# Energy equality for a crack in a thin dielectric layer

## Statement

A layer of thickness $h$ is bonded between two identical elastic bodies. A crack runs inside the layer, parallel to its interfaces. Let $h$ be small compared with the crack length and with every other length of the bodies and their loading. The stress intensity at the tip, $K_{\rm tip}$, and the one that the bodies see from outside the layer, $K_{\rm rem}$, then obey

$$\frac{|K_{\rm tip}|}{|K_{\rm rem}|}=\sqrt{\frac{E_l'}{E_s'}},\qquad |K|^2=K_I^2+K_{II}^2 .$$

Here $E_l'$ and $E_s'$ are the plane-strain moduli of layer and bodies. The reason is that one energy release rate $G$ belongs to both fields:

$$G=\frac{|K_{\rm rem}|^2}{E_s'}=\frac{|K_{\rm tip}|^2}{E_l'} .$$

**Conventions.** The crack grows along $x_1$, its plane has the normal $x_2$, and its front lies along $x_3$. The strain is plane, $\varepsilon_{33}=0$. At a distance $r$ ahead of a tip, $\sigma_{22}=K_I/\sqrt{2\pi r}$ and $\sigma_{12}=K_{II}/\sqrt{2\pi r}$. $K_{\rm tip}$ describes the field at $r\ll h$. $K_{\rm rem}$ describes the field at distances large compared with $h$ and small compared with the crack length. $G$ is the energy released per unit of new crack area.

**Premises.** Both materials are linear elastic, the interfaces are bonded, the crack faces carry no traction, and the layer has no initial strain. The layer is isotropic, so $E_l'=E_l/(1-\nu_l^2)$ with Young's modulus $E_l$ and Poisson's ratio $\nu_l$. The bodies are silicon crystals of equal orientation with their cube axes along $x_1,x_2,x_3$. For them

$$E_s'=2(C_{11}+C_{12})\sqrt{\frac{(C_{11}-C_{12})\,C_{44}}{C_{11}\,(C_{11}+C_{12}+2C_{44})}} .$$

## Question of response

A dense SiO₂ layer joins two silicon bodies. It is represented by a model oxide with assumed constants $E_l=$ 70 GPa and $\nu_l=$ 0.17. The layer is 500 nm thick. A crack of half-length $a=$ 0.1 mm lies in its midplane, and a remote tension $\sigma=$ 50 MPa acts along $x_2$. The bodies extend far beyond the crack.

One item is changed at a time, while all others, including $\sigma$, are kept. How do $|K_{\rm tip}|$ and $G$ respond?

1. Young's modulus of the layer falls to an assumed 35 GPa.
2. Poisson's ratio of the layer rises to an assumed 0.3.
3. The layer thickness becomes 1000 nm.
4. The crack moves from the midplane to another height inside the layer.
5. The half-length of the crack becomes 0.2 mm.
6. Both silicon bodies are replaced by a model isotropic solid with an assumed plane-strain modulus of 400 GPa.

## Answer by reasoning

The load reaches the tip in two stages. First, $\sigma$, $a$ and the bodies fix $G$. Second, the layer converts this $G$ into a local stress intensity, $|K_{\rm tip}|=\sqrt{E_l'G}$. Each change can be assigned to one of the stages.

**Change 1: down, with $G$ unchanged.** The layer modulus enters the second stage alone. A more compliant material needs less stress to carry the same energy flow into the tip, so $|K_{\rm tip}|$ falls. The fall in stress intensity brings no fall in the energy available for fracture.

**Change 2: up, with $G$ unchanged.** A larger $\nu_l$ reduces $1-\nu_l^2$ and thus raises $E_l'$. The constraint $\varepsilon_{33}=0$ makes the layer stiffer in the plane, although its Young's modulus is the same.

**Change 3: no response.** In the limit of a thin layer, $h$ is the one length in the problem near the tip. A ratio of two stress intensities has no dimension and cannot depend on a single length. A thicker layer stretches the local field in proportion to $h$ and leaves its intensity as it was.

**Change 4: no response of the magnitude.** The height of the crack does not enter the energy equality. In the midplane, mirror symmetry makes $K_{II}$ at the tip zero, so that $K_I=|K_{\rm tip}|$. At another height this symmetry is lost and a shear part may appear. Since the sum of squares is fixed, the opening part $K_I$ can stay or fall, but it cannot rise.

**Change 5: both up.** A longer crack raises $G$ in the first stage. The ratio $|K_{\rm tip}|/|K_{\rm rem}|$ stays the same, because it contains moduli alone.

**Change 6: both down.** At the same stress, stiffer bodies let the crack open less and release less energy. The layer then converts a smaller $G$ with its old modulus.

## Answer by calculation

For a crack of length $2a$ in an unbounded body under tension normal to its plane, $K_{\rm rem}=\sigma\sqrt{\pi a}$. This formula also holds for the silicon orientation chosen here. Hence

$$G=\frac{\pi a\sigma^2}{E_s'},\qquad |K_{\rm tip}|=\sigma\sqrt{\pi a\,\frac{E_l'}{E_s'}} .$$

The silicon constants are $C_{11}=$ 165.64 GPa, $C_{12}=$ 63.94 GPa and $C_{44}=$ 79.51 GPa (compiled values, Oses 2018, temperature not stated). They give $E_s'=$ 163 GPa. The model oxide has $E_l'=$ 72.1 GPa. The initial state is therefore

- $K_{\rm rem}=$ 0.886 MPa m$^{1/2}$,
- $G=$ 4.83 J/m²,
- $|K_{\rm tip}|/K_{\rm rem}=$ 0.666,
- $|K_{\rm tip}|=$ 0.590 MPa m$^{1/2}$.

The ratio $h/a$ is 0.00500 at first and 0.0100 after change 3. The table uses the thin-layer limit for all states.

| Change | Factor on the tip value | Tip value in MPa m$^{1/2}$ | Response of the tip value in % | $G$ in J/m² |
|---|---|---|---|---|
| 1, lower $E_l$ | $\sqrt{E_{l,\rm new}/E_l}$ | 0.417 | −29.3 | 4.83 |
| 2, higher $\nu_l$ | $\sqrt{(1-\nu_l^2)/(1-\nu_{l,\rm new}^2)}$ | 0.609 | 3.30 | 4.83 |
| 3, thicker layer | 1 | 0.590 | 0 | 4.83 |
| 4, other height | 1 | 0.590 | 0 | 4.83 |
| 5, longer crack | $\sqrt{a_{\rm new}/a}$ | 0.834 | 41.4 | 9.65 |
| 6, stiffer bodies | $\sqrt{E_s'/E_{s,\rm new}'}$ | 0.376 | −36.2 | 1.96 |

The signs agree with the reasoning. For small changes, the logarithm of the formula gives

$$\frac{d|K_{\rm tip}|}{|K_{\rm tip}|}=\frac{d\sigma}{\sigma}+\frac12\left(\frac{da}{a}+\frac{dE_l'}{E_l'}-\frac{dE_s'}{E_s'}\right).$$

Applied to the large step of change 1, this linear rule would predict −25 %. The square root is concave, so the fall in the table is larger than the linear one.

### The same change seen through the critical load

Let the oxide crack when $G$ reaches a fracture energy $\Gamma$, with an assumed value of 8 J/m². The critical remote stress is

$$\sigma_c=\sqrt{\frac{E_s'\,\Gamma}{\pi a}},$$

which is 64.4 MPa in the initial state. The applied stress lies below it. After change 5, $G$ exceeds $\Gamma$, so the longer crack advances under the same stress.

The response of $\sigma_c$ to change 1 depends on which property of the layer is kept:

- **$\Gamma$ is kept.** The layer modulus does not occur in $\sigma_c$. The critical stress remains 64.4 MPa.
- **The local toughness $K_c=\sqrt{E_l'\Gamma}$ is kept at its initial value.** Now $\sigma_c=K_c\sqrt{E_s'/(\pi a E_l')}$, which rises to 91.0 MPa. The fracture energy $K_c^2/E_l'$ has then risen to 16 J/m².

The lower tip value of change 1 therefore protects the layer if $K_c$ is kept, and gives no protection if $\Gamma$ is kept.

Young's modulus $E_l$ of the layer is varied in the figure, which shows the critical stress $\sigma_c$ for silicon bodies with $a=$ 0.1 mm and $\nu_l=$ 0.17, once with $\Gamma=$ 8 J/m² kept and once with $K_c=$ 0.759 MPa m$^{1/2}$ kept. The two curves meet at the initial modulus of 70 GPa. With $K_c$ kept, a more compliant layer raises the critical stress and a stiffer one lowers it, while with $\Gamma$ kept the line is flat.

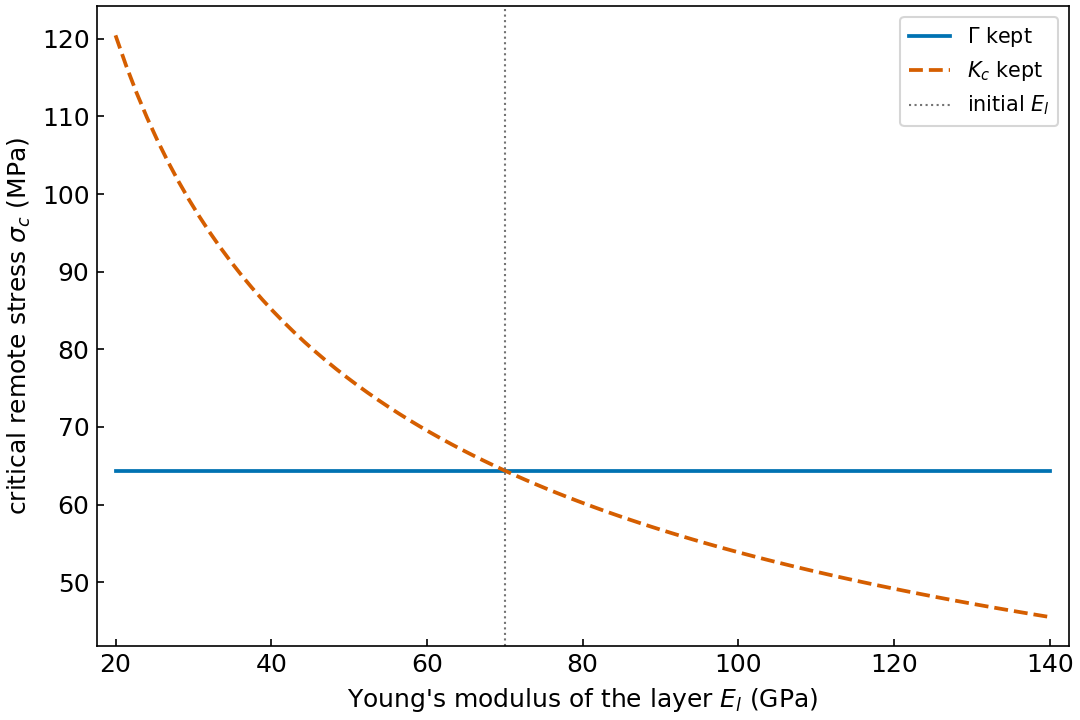

## Proof

The proof finds the energy release rate of a crack-tip field in each material and then shows that the two rates are equal.

### Step 1: crack opening in the silicon crystal

With $\varepsilon_{33}=0$, the in-plane strains follow from the stresses through

$$b_{11}=b_{22}=\frac{C_{11}}{C_{11}^2-C_{12}^2},\qquad b_{12}=-\frac{C_{12}}{C_{11}^2-C_{12}^2},\qquad b_{66}=\frac1{C_{44}} ,$$

where $\varepsilon_{11}=b_{11}\sigma_{11}+b_{12}\sigma_{22}$, $\varepsilon_{22}=b_{12}\sigma_{11}+b_{22}\sigma_{22}$ and $2\varepsilon_{12}=b_{66}\sigma_{12}$. Put $z_j=x_1+\mu_jx_2$ and take two analytic functions $\varphi_j(z_j)$. The stresses

$$\sigma_{22}=2\,{\rm Re}\sum_j\varphi_j',\qquad \sigma_{12}=-2\,{\rm Re}\sum_j\mu_j\varphi_j',\qquad \sigma_{11}=2\,{\rm Re}\sum_j\mu_j^2\varphi_j'$$

satisfy equilibrium. The displacements are

$$u_1=2\,{\rm Re}\sum_jp_j\varphi_j,\quad u_2=2\,{\rm Re}\sum_jq_j\varphi_j,\quad p_j=b_{11}\mu_j^2+b_{12},\quad q_j=b_{12}\mu_j+\frac{b_{11}}{\mu_j}.$$

They reproduce the normal strains at once. The shear strain requires

$$\mu^4+2\rho\mu^2+1=0,\qquad \rho=\frac{2b_{12}+b_{66}}{2b_{11}} .$$

For silicon $\rho=$ 0.500, which lies between 0 and 1. The roots in the upper half-plane are $\mu_1=e^{i\psi}$ and $\mu_2=-e^{-i\psi}$ with $\cos2\psi=-\rho$ and $0<\psi<\pi/2$. Thus $\mu_1\mu_2=-1$ and $\mu_1+\mu_2=2i\sin\psi$.

With the tip at the origin and the crack on $x_1<0$, the opening field is given by

$$\varphi_1=-\frac{\mu_2}{\mu_1-\mu_2}K_I\sqrt{\frac{z_1}{2\pi}},\qquad \varphi_2=\frac{\mu_1}{\mu_1-\mu_2}K_I\sqrt{\frac{z_2}{2\pi}} .$$

On $x_2=0$ the shear stress vanishes. Ahead of the tip $\sigma_{22}=K_I/\sqrt{2\pi r}$. On the crack the square root is imaginary and $\sigma_{22}=0$. At the upper face $\sqrt{z_j}=i\sqrt r$, so

$$u_2=2\,{\rm Re}\left[iK_I\sqrt{\frac r{2\pi}}\;\frac{\mu_1q_2-\mu_2q_1}{\mu_1-\mu_2}\right]=4b_{11}\sin\psi\,K_I\sqrt{\frac r{2\pi}} ,$$

because the fraction equals $b_{11}(\mu_1+\mu_2)/(\mu_1\mu_2)=-2ib_{11}\sin\psi$. The lower face moves by the opposite amount. The opening is

$$\Delta u_2=\frac{8K_I}{E_s'}\sqrt{\frac r{2\pi}},\qquad \frac1{E_s'}=b_{11}\sin\psi=b_{11}\sqrt{\frac{1+\rho}2} .$$

Insertion of the $b_{ij}$ gives the formula for $E_s'$ in the statement.

For shear, the factors $-\mu_2$ and $\mu_1$ in $\varphi_1$ and $\varphi_2$ are replaced by $-1$ and $1$, and $K_I$ by $K_{II}$. The corresponding fraction for $u_1$ is $(p_2-p_1)/(\mu_1-\mu_2)=-b_{11}(\mu_1+\mu_2)$, which has the same value $-2ib_{11}\sin\psi$. Hence $\Delta u_1=(8K_{II}/E_s')\sqrt{r/2\pi}$. The fraction for $u_2$ is real, so shear produces no opening; likewise, the opening field produces no sliding.

An isotropic solid has $2C_{44}=C_{11}-C_{12}$, which gives $\rho=1$. The limit $\psi\to\pi/2$ then yields $1/E'=b_{11}=(1-\nu^2)/E$. The same opening law thus holds in the layer with $E_l'$.

### Step 2: energy release rate of a tip field

Let the crack advance by $\delta$. The work needed to close the new faces again is half the product of the stress before the advance and the displacement jump after it. Per unit area,

$$G=\frac1{2\delta}\int_0^\delta\frac{K_I^2+K_{II}^2}{\sqrt{2\pi x}}\,\frac8{E'}\sqrt{\frac{\delta-x}{2\pi}}\,dx=\frac{2|K|^2}{\pi E'}\int_0^1\sqrt{\frac{1-t}t}\,dt=\frac{|K|^2}{E'} ,$$

since the last integral equals $\pi/2$.

### Step 3: one energy flow through all contours

Let $W$ be the strain energy density, and let $\mathcal C$ run counterclockwise from the lower to the upper crack face with outward normal $n$. Rice's integral is

$$J=\int_{\mathcal C}\left(Wn_1-\sigma_{ij}n_j\frac{\partial u_i}{\partial x_1}\right)ds .$$

For a tip field in a homogeneous elastic solid with traction-free faces, $J=G$. In a region of one material without body forces,

$$\frac{\partial}{\partial x_j}\left(W\delta_{1j}-\sigma_{ij}\frac{\partial u_i}{\partial x_1}\right)=\sigma_{ij}\frac{\partial^2u_i}{\partial x_1\partial x_j}-\sigma_{ij}\frac{\partial^2u_i}{\partial x_j\partial x_1}=0 ,$$

where equilibrium has removed the term with $\partial\sigma_{ij}/\partial x_j$. The integral around any closed curve whose interior lies entirely in that region is zero.

Now take a small contour in the layer and a large one through the bodies. Divide the region between them along the interfaces. Each interface is parallel to $x_1$, so $n_1=0$ and $W$ drops out, although $W$ may jump there. The traction $\sigma_{i2}$ and the derivative $\partial u_i/\partial x_1$ are continuous across a bonded interface. The two sides have opposite normals and their contributions cancel. The crack faces contribute nothing, because $n_1=0$ and the traction is zero. Both contours therefore have the same $J$.

### Step 4: the two limits

On a contour with radius much smaller than $h$, the field is the tip field of the layer, and $J=|K_{\rm tip}|^2/E_l'$.

On a contour whose radius $r$ is large compared with $h$ and small compared with the crack length, the field in the bodies is the silicon tip field with $K_{\rm rem}$. The contour crosses the layer over a length of order $h$. For fixed moduli, the integrand there is of order $|K_{\rm rem}|^2/(E_s'r)$, so this part contributes a fraction of order $h/r$, which vanishes in the thin-layer limit. What remains is $J=|K_{\rm rem}|^2/E_s'$.

Equating the two values gives

$$\frac{|K_{\rm tip}|^2}{E_l'}=\frac{|K_{\rm rem}|^2}{E_s'} ,$$

and the square root is the stated result.